\section*{Notes: how long a grain-boundary groove takes to cut through a silicide film}

I want the time at which a groove on the free surface of a NiSi film reaches the interface below. I build it in six problems.

Conventions: $x$ runs along the surface, perpendicular to a straight grain boundary at $x=0$, and nothing varies along the boundary. The height $y(x,t)$ is counted upwards from the original flat surface. The lower interface stays flat at $y=-h$. A prime on $y$ means a derivative in $x$. I take an isotropic surface energy $\gamma_s$, a boundary energy $\gamma_{gb}$, small slopes, and a constant temperature $T$. Material moves along the free surface as whole NiSi formula units of volume $\Omega$, with none lost to the gas, the boundary or the layer below.

\subsection*{Problem 1. The slope at the root}

The vertical boundary meets the free surface in local equilibrium. What slope does the surface have there?

\paragraph{Solution.} Let $\theta$ be the angle by which each side of the surface rises from the horizontal at the root. The boundary pulls the root down with $\gamma_{gb}$ per unit length. Each surface pulls it up with $\gamma_s\sin\theta$. The balance is
\begin{equation}
2\gamma_s\sin\theta=\gamma_{gb}.
\end{equation}
The slope is $\tan\theta$, and $\tan\theta/\sin\theta\to1$ as $\theta\to0$. To leading order in the slope I therefore have
\begin{equation}
y'(0^+,t)=m,\qquad m=\frac{\gamma_{gb}}{2\gamma_s}.
\label{slope}
\end{equation}
On the left side the slope is $-m$. The angle is fixed by the two energies, so $m$ does not change while the groove deepens.

\subsection*{Problem 2. The equation of motion}

Let $n_s$ be the number of mobile formula units per surface area and $D_s$ their surface diffusion coefficient. How does a gently curved surface move?

\paragraph{Solution.} I start from the surface energy per unit length along the boundary. For small slopes its excess over the flat surface is
\begin{equation}
E=\frac{\gamma_s}{2}\int (y')^2\,dx .
\end{equation}
I change the height by a small $\delta y$ confined to a region away from the root. One integration by parts gives
\begin{equation}
\delta E=-\gamma_s\int y''\,\delta y\,dx .
\end{equation}
The same change adds $\delta y\,dx/\Omega$ formula units on each strip $dx$. The chemical potential per unit, relative to a flat surface, is therefore
\begin{equation}
\mu=-\gamma_s\Omega\,y'' .
\end{equation}
It is positive on a crest, where $y''<0$, so material leaves crests. With the Nernst--Einstein mobility $D_s/(kT)$, the number of units crossing unit length of surface per time is
\begin{equation}
J=-\frac{D_s n_s}{kT}\,\frac{\partial\mu}{\partial x}
 =\frac{D_s n_s\gamma_s\Omega}{kT}\,y''' .
\label{flux}
\end{equation}
Conservation of material demands $\partial y/\partial t=-\Omega\,\partial J/\partial x$, hence
\begin{equation}
\frac{\partial y}{\partial t}=-B\,y'''',\qquad
B=\frac{D_s\gamma_s\Omega^2 n_s}{kT}.
\label{pde}
\end{equation}
$B$ has the dimension length$^4$/time. As a check on the sign I insert a ripple $\cos kx$: its amplitude decays as $e^{-Bk^4t}$, so the surface flattens.

\subsection*{Problem 3. One isolated groove}

The surface is flat at $t=0$, and the boundary is alone on it. How deep is the root at time $t$?

\paragraph{Solution.} The boundary exchanges no material with the surface, and the profile is mirror symmetric. The flux at the root is then zero, and equation (\ref{flux}) gives $y'''(0^+,t)=0$. Together with (\ref{slope}) and decay at large $x$, this fixes the problem on $x>0$.

I use the cosine transform
\begin{equation}
Y(k,t)=\int_0^\infty y(x,t)\cos kx\,dx .
\end{equation}
Four integrations by parts give
\begin{equation}
\int_0^\infty y''''\cos kx\,dx=k^4Y+k^2y'(0^+)-y'''(0^+).
\end{equation}
With the two root conditions, (\ref{pde}) becomes an ordinary equation for each $k$,
\begin{equation}
\frac{\partial Y}{\partial t}=-Bk^4Y-Bmk^2,\qquad Y(k,0)=0,
\end{equation}
whose solution is
\begin{equation}
Y(k,t)=-\frac{m}{k^2}\left(1-e^{-Bk^4t}\right).
\label{Y}
\end{equation}
As $k\to0$ this vanishes. The area under the profile is therefore zero: what leaves the root sits in the ridges beside it.

Inverting the transform,
\begin{equation}
y(x,t)=-\frac{2m}{\pi}\int_0^\infty\frac{1-e^{-Bk^4t}}{k^2}\cos kx\,dk .
\label{profile}
\end{equation}
From this,
\begin{equation}
y(x,t)-y(0,t)=\frac{2m}{\pi}\int_0^\infty\frac{1-e^{-Bk^4t}}{k^2}\,(1-\cos kx)\,dk\ \ge 0,
\end{equation}
so the root is the lowest point of the surface. Its depth $d=-y(0,t)$ follows with $s=k(Bt)^{1/4}$:
\begin{equation}
d(t)=\frac{2m}{\pi}(Bt)^{1/4}\int_0^\infty\frac{1-e^{-s^4}}{s^2}\,ds .
\end{equation}
I integrate by parts. The boundary term $-(1-e^{-s^4})/s$ vanishes at both ends, which leaves
\begin{equation}
\int_0^\infty\frac{1-e^{-s^4}}{s^2}\,ds=4\int_0^\infty s^2e^{-s^4}\,ds=\Gamma\!\left(\tfrac34\right).
\end{equation}
The last step is the substitution $v=s^4$. The result is
\begin{equation}
d(t)=c\,m\,(Bt)^{1/4},\qquad
c=\frac{2}{\pi}\,\Gamma\!\left(\tfrac34\right)=0.780.
\label{depth}
\end{equation}
This depth is counted from the original surface, not from the ridge crest. That is the depth I need, because the original surface lies exactly $h$ above the lower interface.

\subsection*{Problem 4. The rupture time}

When does the isolated groove cut through a film of thickness $h$, and how does this time depend on the two energies?

\paragraph{Solution.} The root is the lowest point, so the surface first touches the flat lower interface there. I set $d(t_r)=h$ in (\ref{depth}) and solve:
\begin{equation}
t_r=\frac1B\left(\frac{h}{c\,m}\right)^4 .
\label{rupture}
\end{equation}
At fixed $m$ and $B$, doubling the thickness multiplies the time by $2^4=16$.

The surface energy enters twice, through $m$ and through $B$. Inserting both definitions,
\begin{equation}
t_r=\frac{kT}{D_sn_s\Omega^2}
\left(\frac{\pi h}{\Gamma(3/4)}\right)^4\frac{\gamma_s^3}{\gamma_{gb}^4}.
\label{energies}
\end{equation}
A larger $\gamma_s$ speeds up the transport but makes the groove shallower. The second effect wins, and the time grows as $\gamma_s^3$ when the other quantities are held fixed.

The lateral scale of the groove at rupture is
\begin{equation}
(Bt_r)^{1/4}=\frac{h}{c\,m}.
\label{width}
\end{equation}
For small $m$ it is much larger than $h$. A boundary therefore has to be isolated over many film thicknesses, and I need to know what its neighbours do.

\subsection*{Problem 5. A row of grooves}

Now let parallel boundaries stand at equal distances $L$, all with the same $m$. When does the row rupture the film?

\paragraph{Solution.} Between $x=0$ and $x=L$ the slope is $m$ at the left end and $-m$ at the right end, and the flux vanishes at both. A steady profile with these slopes and zero mean height is the parabola
\begin{equation}
y_\infty(x)=m\,x\left(1-\frac xL\right)-\frac{mL}{6}.
\end{equation}
Its third derivative is zero, so it carries no flux. With $k_n=2\pi n/L$ its Fourier series is
\begin{equation}
y_\infty(x)=-\frac{mL}{\pi^2}\sum_{n=1}^\infty\frac{\cos k_nx}{n^2}.
\end{equation}
The difference $y-y_\infty$ has zero slope and zero flux at both ends, so each of its cosine modes decays as $e^{-Bk_n^4t}$. A flat start fixes the amplitudes:
\begin{equation}
y(x,t)=-\frac{mL}{\pi^2}\sum_{n=1}^\infty\frac{1-e^{-Bk_n^4t}}{n^2}\cos k_nx .
\end{equation}
Every coefficient multiplying $-\cos k_nx$ is positive for $t>0$, so the roots are again the lowest points. Their depth is
\begin{equation}
d_L(t)=\frac{mL}{\pi^2}\sum_{n=1}^\infty\frac{1-e^{-Bk_n^4t}}{n^2}.
\label{row}
\end{equation}

Two limits matter to me. First, I let $L\to\infty$ at fixed $t$. The modes are spaced by $\Delta k=2\pi/L$, and the sum becomes
\begin{equation}
d_L(t)=\frac{2m}{\pi}\sum_{n=1}^\infty\frac{1-e^{-Bk_n^4t}}{k_n^2}\,\Delta k
\;\longrightarrow\;\frac{2m}{\pi}\int_0^\infty\frac{1-e^{-Bk^4t}}{k^2}\,dk ,
\end{equation}
which is the isolated groove of Problem 3.

Second, I let $t\to\infty$ at fixed $L$. Every term in (\ref{row}) rises steadily, and since $\sum 1/n^2=\pi^2/6$ the depth approaches $mL/6$ from below. The row therefore ruptures the film at a finite time if and only if
\begin{equation}
h<\frac{mL}{6}.
\label{limit}
\end{equation}
A thicker film keeps a continuous layer under the roots. The law $t_r\propto h^4$ belongs to the isolated groove. In the row, $d_L/(mL)$ is a function of $Bt/L^4$, and the rupture time follows from solving $d_L(t)=h$.

\subsection*{Problem 6. A free NiSi surface during an isothermal anneal}

A NiSi film with a free surface is held at 850 K. Parallel boundaries stand 1000 nm apart. I consider thicknesses of 10, 20, 30 and 40 nm. Which films rupture, and when?

\paragraph{Solution.} I have no measured properties for this film, so I use a model with assumed parameters:
\begin{itemize}
\item assumed surface energy $\gamma_s=$ 1.5 J/m$^2$ and assumed boundary energy $\gamma_{gb}=$ 0.6 J/m$^2$;
\item assumed surface diffusion coefficient $D_s=$ 10⁻⁹ cm$^2$/s at the anneal temperature;
\item assumed volume per formula unit $\Omega=$ 0.025 nm$^3$ and assumed density of mobile units $n_s=$ 10 nm$^{-2}$.
\end{itemize}
The times below belong to this model.

Equation (\ref{slope}) gives $m=$ 0.200. The tangent of the equilibrium angle, without the small-slope step, would be 0.204. From (\ref{pde}) I get $B=$ 7.99 × 10⁴ nm$^4$/s.

For the film of 20 nm, the isolated-groove formula (\ref{rupture}) gives
\begin{equation}
t_r=56.3\ \mathrm{min}.
\end{equation}
The lateral scale (\ref{width}) is then 128 nm, to be compared with the boundary spacing of 1000 nm.

Next I test the neighbours. The limit (\ref{limit}) is $mL/6=$ 33.3 nm. The three thinner films lie below it and rupture; the thickest lies above it. For the three that rupture I solve $d_L(t)=h$ numerically with (\ref{row}):

\begin{center}
\begin{tabular}{cccc}
$h$ (nm) & isolated $t_r$ (min) & row (min) & row/isolated \\
\hline
10 & 3.52 & 3.52 & 1.000 \\
20 & 56.3 & 56.1 & 0.996 \\
30 & 285 & 242 & 0.847 \\
40 & 901 & no rupture & --
\end{tabular}
\end{center}

For the two thinnest films the row and the isolated groove agree to within one percent, so the $h^4$ law carries over to them. At 30 nm the neighbours matter, and the row ruptures earlier than the isolated formula says. At 40 nm the isolated formula still returns a time, but the grooves of the row stop short of the interface. A layer of 6.67 nm remains under each root however long the anneal lasts.

The plot below shows the root depth against annealing time for the isolated groove and for the row, with $L=$ 1000 nm, $m=$ 0.200 and $B=$ 7.99 × 10⁴ nm$^4$/s held fixed; the horizontal lines mark the two thicker films. The two curves run together at first, then the row deepens faster and cuts the line at 30 nm earlier. It levels off at 33.3 nm, below the line at 40 nm, which only the isolated groove reaches.

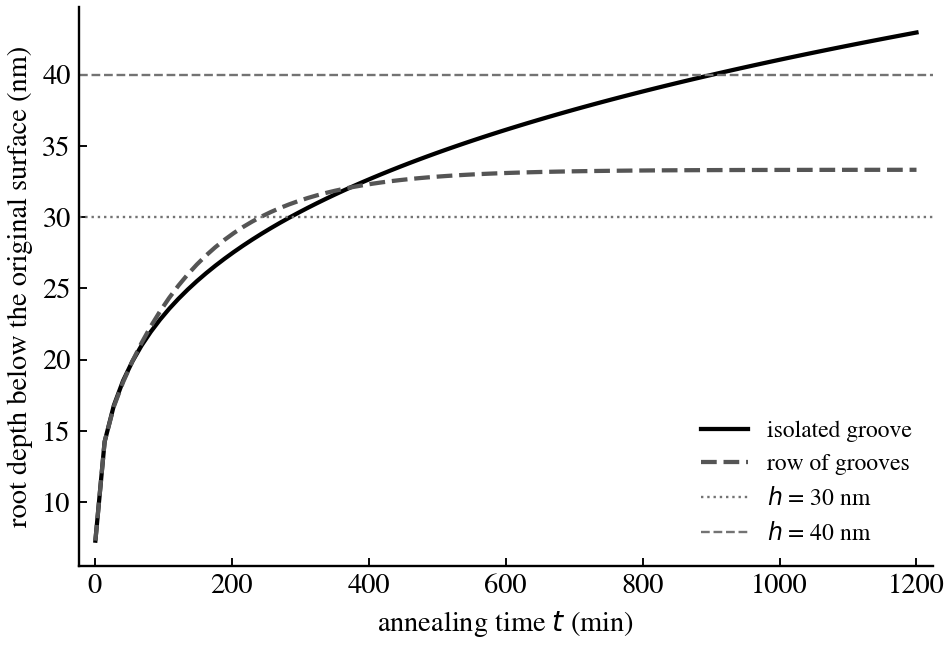

For an isolated boundary on the free NiSi surface, under the premises set out at the start, my result is
\begin{equation}
t_r=\frac{1}{B}\left(\frac{h}{0.780\,m}\right)^4,\qquad
m=\frac{\gamma_{gb}}{2\gamma_s},\qquad
B=\frac{D_s\gamma_s\Omega^2n_s}{kT}.
\end{equation}
For a regular row of boundaries I first check $h<mL/6$, and then take the time from $d_L(t)=h$.